\section*{Is there a closed-form test state for one electron near Ca$^{20+}$ and Be$^{4+}$?}

\textbf{Question.} I am checking a numerical code for one electron in the field of two fixed bare nuclei, Ca$^{20+}$ and Be$^{4+}$. I would like a bound state whose energy, nuclear separation and wavefunction are all known in closed form. I have read that such elementary solutions, due to Demkov, exist at special separations. How are they derived, what do they give for this pair, and can the result be confirmed by a second method?

\textbf{Answer.} There is one at
\begin{equation}
E=-32\ \text{hartree},\qquad R=\frac{\sqrt{10}}{12}\ \text{bohr}=0.2635231\ \text{bohr}.
\end{equation}
In other units these are −870.76 eV and 0.1395 \AA. Two derivations follow.

\subsection*{Conventions}

I use atomic units, point nuclei with $Z_1=20$ and $Z_2=4$ at distance $R$, and the nonrelativistic Hamiltonian
\begin{equation}
H=-\tfrac12\nabla^2-\frac{Z_1}{r_1}-\frac{Z_2}{r_2},\qquad E=-\frac{\kappa^2}{2},\quad \kappa>0 .
\end{equation}
The energy $E$ leaves out the nuclear repulsion $Z_1Z_2/R$. The states considered have no angular momentum about the axis, and $Z_1>Z_2>0$.

\subsection*{Derivation 1: separation and terminating series}

Let $\xi=(r_1+r_2)/R\ge1$, $\eta=(r_1-r_2)/R\in[-1,1]$ and $p=\kappa R/2$. For $\psi=X(\xi)Y(\eta)$ the Schr\"odinger equation, multiplied by $R^2(\xi^2-\eta^2)/2$ and by $-1$, separates into
\begin{align}
\bigl[(\xi^2-1)X'\bigr]'+\bigl[R(Z_1+Z_2)\xi-p^2(\xi^2-1)-\lambda\bigr]X&=0,\\
\bigl[(1-\eta^2)Y'\bigr]'+\bigl[\lambda-R(Z_1-Z_2)\eta-p^2(1-\eta^2)\bigr]Y&=0,
\end{align}
with one separation constant $\lambda$.

Put $X=e^{-p\xi}P(\xi)$ and $Y=e^{-p\eta}Q(\eta)$, with $P$ and $Q$ polynomials of degrees $N_1-1$ and $N_2-1$. The highest power in each equation must cancel, which requires $R(Z_1+Z_2)=2pN_1$ and $R(Z_1-Z_2)=2pN_2$. Since $2p=\kappa R$,
\begin{equation}
\kappa=\frac{Z_1+Z_2}{N_1}=\frac{Z_1-Z_2}{N_2},\qquad
E=-\frac{(Z_1+Z_2)^2}{2N_1^2}=-\frac{(Z_1-Z_2)^2}{2N_2^2}.
\end{equation}

This condition is necessary. To complete it, expand $P=\sum a_k(\xi-1)^k$ and $Q=\sum b_k(1+\eta)^k$. The equations become
\begin{align}
2(k+1)^2a_{k+1}+\bigl[k(k+1)-4pk+2p(N_1-1)-\lambda\bigr]a_k+2p(N_1-k)a_{k-1}&=0,\\
2(k+1)^2b_{k+1}+\bigl[\lambda+2p(N_2-1)-k(k+1)-4pk\bigr]b_k-2p(N_2-k)b_{k-1}&=0,
\end{align}
with $a_{-1}=b_{-1}=0$. At $k=N_1$ the factor of $a_{N_1-1}$ vanishes. If also $a_{N_1}=0$, all later coefficients are zero. The same holds for $b_{N_2}$. Hence an elementary state requires two polynomial conditions,
\begin{equation}
a_{N_1}(\lambda,p)=0,\qquad b_{N_2}(\lambda,p)=0,
\end{equation}
with a common real root and $p>0$. They fix $\lambda$ and $p$, and then $R=2p/\kappa$.

For the present charges $N_1/N_2=(Z_1+Z_2)/(Z_1-Z_2)=3/2$. Take $N_1=3$, $N_2=2$, so $\kappa=8$.

\emph{The $\eta$ condition.} With $b_0=1$, the step $k=0$ gives $b_1=-(\lambda+2p)/2$. The step $k=1$ with $b_2=0$ gives $(\lambda-2-2p)b_1=2p$, so
\begin{equation}
\lambda(\lambda-2)=4p^2 .
\end{equation}

\emph{The $\xi$ condition.} With $a_0=1$, the first two steps give
\begin{equation}
a_1=\frac{\lambda-4p}{2},\qquad a_2=\frac{\lambda(\lambda-2-4p)}{16}.
\end{equation}
The step $k=2$ with $a_3=0$ reads $(6-4p-\lambda)a_2+2pa_1=0$, which expands to
\begin{equation}
\lambda(\lambda-2)(\lambda-6)=16p^2(\lambda-4).
\end{equation}

Inserting $4p^2=\lambda(\lambda-2)$ and dividing by this quantity, which is nonzero because $p>0$, leaves $\lambda-6=4(\lambda-4)$. Therefore
\begin{equation}
\lambda=\frac{10}{3},\qquad p=\frac{\sqrt{10}}{3},\qquad R=\frac{2p}{\kappa}=\frac{\sqrt{10}}{12}.
\end{equation}
Substituting these values in the coefficients and rescaling the polynomials gives
\begin{equation}
P=\xi^2-\frac{2\sqrt{10}}{5}\,\xi-\frac75,\qquad Q=\eta+\frac{\sqrt{10}}{5}.
\end{equation}
Because $p(\xi+\eta)=\kappa r_1$, the unnormalised state is
\begin{equation}
\psi=e^{-\kappa r_1}P(\xi)\,Q(\eta).
\end{equation}
It is finite at both nuclei and decays exponentially, so it is a bound state.

The plot below shows the separation $R=2p/\kappa$ that each of the two polynomial conditions requires for a given $\lambda$, with $N_1=3$, $N_2=2$ and $\kappa=8$ held fixed. The curves start together at $R=0$, which is excluded because $p>0$, and then cross at $\lambda=10/3$ and $R=0.2635$ bohr, where both polynomials terminate.

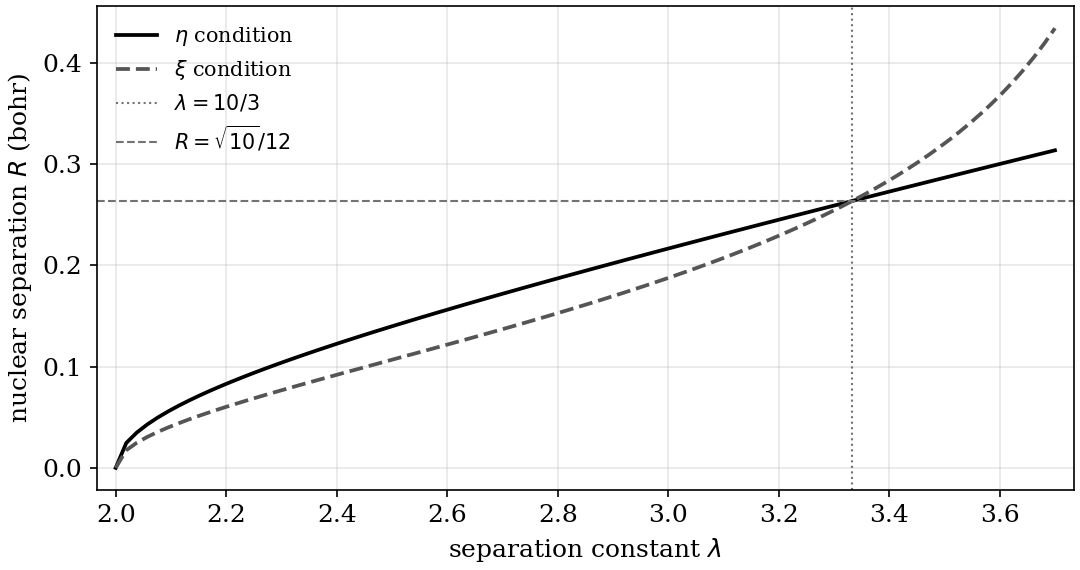

\subsection*{Derivation 2: direct substitution, without separation}

Measure lengths in units of $1/\kappa$: $s=\kappa r_1$, $t=\kappa r_2$, $\ell=\kappa R$, $\nu_i=Z_i/\kappa$. Try $\psi=e^{-s}F(s,t)$ with $F$ a polynomial. From $\nabla^2s=2/s$, $\nabla^2t=2/t$ and $\nabla s\cdot\nabla t=(s^2+t^2-\ell^2)/(2st)$, the Schr\"odinger equation times $st$ is
\begin{multline}
st(F_{ss}+F_{tt})+(s^2+t^2-\ell^2)(F_{st}-F_t)+2tF_s+2sF_t\\
-2stF_s+\bigl[2(\nu_1-1)t+2\nu_2s\bigr]F=0 .
\end{multline}

\emph{Energy.} Let $G$ be the part of $F$ of highest total degree, and set $u=s+t$, $v=s-t$. The terms that raise the degree by one must cancel:
\begin{equation}
-u^2G_u+v^2G_v+\bigl[(\nu_1+\nu_2-1)u-(\nu_1-\nu_2-1)v\bigr]G=0 .
\end{equation}
A monomial $u^av^b$ contributes
\begin{equation}
u^av^b\bigl[(\nu_1+\nu_2-1-a)u-(\nu_1-\nu_2-1-b)v\bigr].
\end{equation}
For the largest $a$ in $G$, no other monomial can cancel the first term. For the largest $b$, none can cancel the second. So $\nu_1+\nu_2=a+1$ and $\nu_1-\nu_2=b+1$ for these largest powers. With $N_1=a+1$ and $N_2=b+1$ this is the energy condition of Derivation 1.

\emph{Separation of the nuclei.} For $N_1=3$, $N_2=2$ we have $\nu_1=5/2$, $\nu_2=1/2$, and we take $G=u^2v=(s+t)(s^2-t^2)$. Place nucleus 1 at the origin and nucleus 2 at $z=\ell$ in scaled coordinates. Then $t^2=s^2+\ell^2-2\ell z$ and $s^2-t^2=2\ell z-\ell^2$, so $G$ is linear in $z$. This suggests, up to a constant factor,
\begin{equation}
F=A+tB,\qquad B=z+qs+w,\qquad A=\alpha sz+\beta s^2+\gamma z+\delta s+\epsilon .
\end{equation}
Write $\phi_A=e^{-s}A$, $\phi_B=e^{-s}B$ and $D=\nabla^2+5/s-1$. The Schr\"odinger equation holds if the parts even and odd in $t$ vanish separately:
\begin{align}
D\phi_A+\phi_B&=0,\\
t^2D\phi_B+2\phi_B+2(\mathbf r-\ell\hat{\mathbf z})\cdot\nabla\phi_B+\phi_A&=0 .
\end{align}
For $f$ homogeneous of degree $k$ in the coordinates, $D(e^{-s}f)=e^{-s}[\nabla^2f+(3-2k)f/s]$. Thus $D$ replaces
\begin{equation}
1\to\frac3s,\quad s\to\frac2s+1,\quad z\to\frac zs,\quad s^2\to6-s,\quad sz\to\frac{4z}{s}-z .
\end{equation}

The first equation, term by term, gives
\begin{equation}
\alpha=1,\quad \beta=q,\quad \gamma=-4,\quad \delta=-6q-w,\quad \epsilon=-\frac{2\delta}{3}.
\end{equation}
In the second equation the terms in $sz$, $s^2$, $z^2/s$, $z$ and $s$ then cancel. The terms in $1/s$, $z/s$ and $1$ remain:
\begin{align}
\ell^2(2q+3w)&=0,\\
\ell^2-2\ell(2q+3w)-2\ell q+2\ell w&=0,\\
\ell^2q+2w-2\ell-\frac{2\delta}{3}&=0 .
\end{align}
The first gives $w=-2q/3$, hence $\delta=-16q/3$. The second gives $\ell=10q/3$, so $q\neq0$. The third becomes
\begin{equation}
q\left(\ell^2-\frac43-\frac{20}{3}+\frac{32}{9}\right)=0
\quad\Longrightarrow\quad \ell^2=\frac{40}{9}.
\end{equation}
Therefore $\ell=2\sqrt{10}/3$ and $R=\ell/\kappa=\sqrt{10}/12$, as before. Moreover $q=\sqrt{10}/5$, and expanding the product shows $A+tB=(\ell^2/2)\,P(\xi)Q(\eta)$: both routes give the same wavefunction.

\subsection*{Values for the code}

\begin{itemize}
\item The zeros of $P$ are $(\sqrt{10}\pm3\sqrt5)/5$. One of them exceeds 1, so there is one node in $\xi$, at $\xi=1.974096$.
\item There is one node in $\eta$, at $\eta=-\sqrt{10}/5=-0.6324555$.
\item The wavefunction at Be$^{4+}$ divided by that at Ca$^{20+}$ is
\begin{equation}
\frac{\psi(r_2=0)}{\psi(r_1=0)}=-e^{-\ell}\,\frac{1+q}{1-q}=-0.539459.
\end{equation}
\item The charges 5 and 1 have the same $N_1$, $N_2$, $\lambda$ and $p$, but $\kappa=2$. They give a second test: $E=-2$ hartree at $R=\sqrt{10}/3$ bohr.
\end{itemize}

\subsection*{What each route assumes}

Both routes assume the Hamiltonian and the axial symmetry stated under Conventions.

Derivation 1 also assumes a product $X(\xi)Y(\eta)$ whose factors are $e^{-p\xi}$ and $e^{-p\eta}$ times polynomials. For $N_1=3$, $N_2=2$ it shows that $R=\sqrt{10}/12$ is the one separation for this pair of nuclei at which such a product solves the equation.

Derivation 2 assumes $e^{-\kappa r_1}$ times a polynomial in $r_1$ and $r_2$. It needs neither a product form nor a separation constant. Its energy condition covers every such polynomial, while its value of $R$ rests on the stated form of $A$ and $B$. Substitution proves that this form is a solution, but does not by itself exclude other polynomials.